Orientation factors for misfit relief by glide on inclined {111} planes

A misfit dislocation relieves in-plane strain through the part of its Burgers vector that lies in the interface and is perpendicular to the line. For a 60° dislocation on a {111} plane inclined at the angle φ to the interface, this part is the fraction

cos λ = (√3/2) cos φ

of the whole Burgers vector. The derivation below evaluates it for (001), (111) and (110) interfaces, then shows how it sets the driving force for glide and the dislocation spacing.

1. Premises and conventions

• Film and substrate are cubic crystals of the diamond structure with the same orientation. The interface is flat, with unit normal n pointing into the film.

• The dislocations are perfect, with Burgers vectors b of the type (a/2)<110>, where a is the cubic cell edge. Their length is b = a/√2. They glide on {111} planes.

• A misfit dislocation line is straight and lies along the intersection of its glide plane with the interface.

• The misfit is f = (a_film − a_sub)/a_sub. Strains are small and are kept to first order in f, so b can be evaluated with the substrate cell edge. A coherent film has the in-plane elastic strain −f.

• The film stress σ is uniform, and the film surface is free, so σ·n = 0.

• λ is the acute angle between b and the in-plane direction perpendicular to the line.

• Miller indices in brackets are written with spaces, as in [1 −1 0]. A minus sign belongs to the index that follows it.

2. A frame tied to the line

Let m be the unit normal of an inclined glide plane, with its sign chosen so that m·n = cos φ ≥ 0. The angle between two planes equals the angle between their normals, so φ is the inclination of the glide plane.

The line lies in both planes and is therefore perpendicular to both normals. Its unit vector is

u = (n × m)/sin φ.

The in-plane unit vector perpendicular to the line is

e = n × u.

The vectors u, e and n form a right-handed orthonormal frame. In this frame

m = cos φ n − sin φ e.

To check this, take the cross product with n. Since n × e = −u, it gives n × m = sin φ u, as the definition of u requires.

The glide plane also contains the unit vector perpendicular to the line,

g = m × u = cos φ (n × u) − sin φ (e × u) = cos φ e + sin φ n.

The last step uses n × u = e and e × u = −n. Thus g climbs out of the interface at the angle φ.

3. Resolving the Burgers vector

A glide dislocation has its Burgers vector in the glide plane. If β is the angle between b and u, then

b = b (cos β u + sin β g).

Inserting g gives three components:

along u (screw part): b cos β
along e (in-plane edge part): b sin β cos φ
along n (normal part): b sin β sin φ

Their squares add up to b², because cos²β + sin²β (cos²φ + sin²φ) = 1.

The in-plane edge part defines the useful fraction:

cos λ = |b·e|/b = |sin β| cos φ.

Next comes β. Each {111} plane contains three <110> axes. In (111) they are [1 −1 0], [1 0 −1] and [0 1 −1]. The cosine of the angle between the first two is

(1·1 + (−1)·0 + 0·(−1))/(√2 √2) = 1/2,

and the other pairs give ±1/2. The axes therefore meet at 60°, or at 120° if one sense is reversed.

When the line itself runs along a <110> axis, one Burgers axis is parallel to it and the other two are at 60°. The parallel one has sin β = 0, is a pure screw and has no useful part. The other two have |sin β| = √3/2, so

cos λ = (√3/2) cos φ.

The two 60° Burgers vectors on one plane can be written

b± = b (±(1/2) u + (√3/2) g).

They have the same in-plane edge part and opposite screw parts. Section 6 uses this pairing.

4. Three interfaces

Each case needs one scalar product for φ and one cross product to confirm that the line is a <110> axis. A direct product of b with e then checks the result.

(001) interface. Take n = [0 0 1] and m = [1 1 1]/√3.

cos φ = 1/√3, so φ = 54.7°
n × m is parallel to [−1 1 0], a <110> axis
cos λ = (√3/2)(1/√3) = 1/2 = 0.500

Check: e = [−1 −1 0]/√2, and b along [−1 0 1]/√2 gives b·e/b = 1/2.

(111) interface. One of the four {111} planes is parallel to the interface. The other three are inclined, and m = [−1 1 1]/√3 is one of their normals.

cos φ = (−1 + 1 + 1)/3 = 1/3, so φ = 70.5°
n × m is parallel to [0 −1 1], a <110> axis
cos λ = (√3/2)(1/3) = √3/6 = 0.289

Check: e = [2 −1 −1]/√6, and b along [1 1 0]/√2 gives b·e/b = (2 − 1)/√12 = √3/6.

(110) interface. Take n = [1 1 0]/√2 and m = [1 1 1]/√3.

cos φ = 2/√6 = √(2/3), so φ = 35.3°
n × m is parallel to [1 −1 0], a <110> axis
cos λ = (√3/2)√(2/3) = 1/√2 = 0.707

Check: e = [0 0 −1], and b along [1 0 −1]/√2 gives b·e/b = 1/√2.

The plane with normal [1 1 −1]/√3 has the same φ and the same line axis. The remaining two {111} planes, with normals [1 −1 1]/√3 and [−1 1 1]/√3, are perpendicular to the (110) interface. They have cos φ = 0, and hence no in-plane edge part for any β. Their intersections with the interface are <112> axes, so the value 1/√2 belongs to lines along [1 −1 0].

The useful fraction cos λ is plotted against the inclination φ of the glide plane, with the angle between b and the line held at β = 60°; the points mark the inclined planes that give <110> lines in the three interfaces. It falls ever more steeply as the glide plane tilts away from the interface, so the (110) interface has the largest fraction and the (111) interface the smallest.

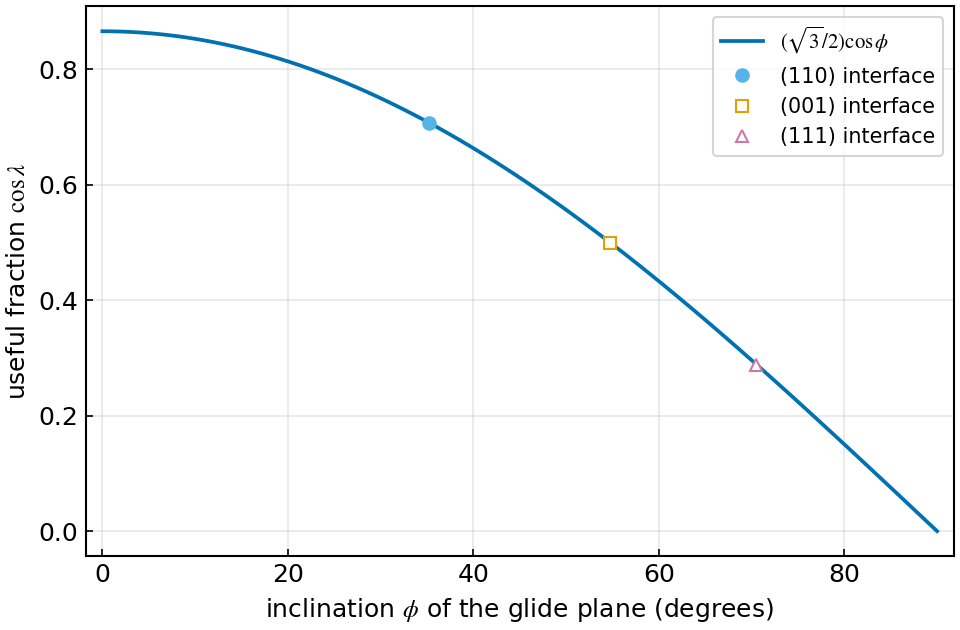

5. The same factor in the driving force

Consider a dislocation that threads the film from the interface to the surface. When it glides sideways without changing shape, it leaves behind a misfit line. Let this line grow by the length dl in a film of thickness h.

The glide plane cuts the film in a strip of width h/sin φ. The threading part therefore sweeps the area

dA = h dl/sin φ.

By the Peach–Koehler law, the work done by the film stress during glide is

dW = |b·σ·m| dA.

To evaluate the product, use the frame of section 2. The free surface gives σ·n = 0, so

σ·m = cos φ σ·n − sin φ σ·e = −sin φ σ·e.

Symmetry removes the shear stress between u and e in all three cases. For (001) and (111), the fourfold or threefold axis along n makes the in-plane stress of an equally strained film isotropic. For (110), the mirror planes perpendicular to [1 −1 0] and [0 0 1] make these two directions principal axes. Hence σ·e = σ_ee e, where σ_ee is the normal stress along e, and

|b·σ·m| = |σ_ee| sin φ |b·e| = |σ_ee| b cos λ sin φ.

Multiplication by dA cancels sin φ:

dW/dl = |σ_ee| b h cos λ.

The fraction that measures strain relief therefore also measures the force driving the threading part. At equal |σ_ee|, b and h, this force is proportional to cos λ.

On the {111} plane parallel to a (111) interface, m = n. The free-surface condition then gives b·σ·m = 0, so the misfit stress does not drive glide on that plane.

6. From one line to a relaxed film

Take an array of parallel misfit lines with spacing p. Crossing one line along e shifts the film by the in-plane part of b, relative to its coherent position. Moving along u crosses no line. The mean displacement gradient is thus the in-plane part of b, multiplied by e and divided by p. Its symmetric part is the strain added by the array.

Let the two vectors b± occur in equal numbers. Their screw parts cancel in the mean, leaving

D = (b cos λ/p) e⊗e.

The sign of b is chosen so that D opposes the misfit strain. This form applies to f > 0, and reversing b gives the case f < 0. The normal part of b does not enter the in-plane strain.

For (001), two perpendicular arrays of equal spacing give e₁⊗e₁ + e₂⊗e₂ = P, where P is the unit tensor in the interface. Complete relief requires D = fP, so

p(001) = b cos λ/f.

For (111), the three inclined planes give three arrays with

e₁ = [2 −1 −1]/√6
e₂ = [−1 2 −1]/√6
e₃ = [−1 −1 2]/√6

Each diagonal element of the sum of the e⊗e is (4 + 1 + 1)/6 = 1. Each off-diagonal element is (−2 − 2 + 1)/6 = −1/2. The interface tensor P has diagonal elements 1 − 1/3 = 2/3 and off-diagonal elements −1/3. Therefore

e₁⊗e₁ + e₂⊗e₂ + e₃⊗e₃ = (3/2) P.

Three equal arrays relieve the strain equally in every in-plane direction. Setting (3/2) b cos λ/p = f gives

p(111) = 3 b cos λ/(2f).

For (110), the lines along [1 −1 0] form a single array. It relieves strain along [0 0 1] and leaves the strain along [1 −1 0] unchanged.

The (001) and (111) results can be joined by counting line length. An array of spacing p has the line length 1/p per unit interface area. Two arrays on (001), or three on (111), give the total

Λ = 2f/(b cos λ).

At equal f and b, complete relief on (111) therefore needs (1/2)/(√3/6) = √3 times the line length needed on (001).

7. Numerical illustration: Si0.8Ge0.2 on Si(111)

The illustration uses a model film with germanium fraction x = 0.2. Its misfit is taken as f = κx with an assumed coefficient κ = 0.04. The substrate cell edge is an assumed a = 0.54 nm. The results below belong to this model.

Misfit:
f = κx = 0.80 %

Burgers vector length:
b = a/√2 = 0.3818 nm

Useful part on an inclined {111} plane:
b cos λ = (√3/6) b = 0.1102 nm

Spacing in each of the three arrays at complete relief:
p = 3 b cos λ/(2f) = 20.7 nm

Total line length per unit interface area:
Λ = 3/p = 1.45 × 10⁶ cm⁻¹

The model film on Si(111) is thus completely relieved by three equal arrays of 60° dislocations, each with a line spacing of 20.7 nm.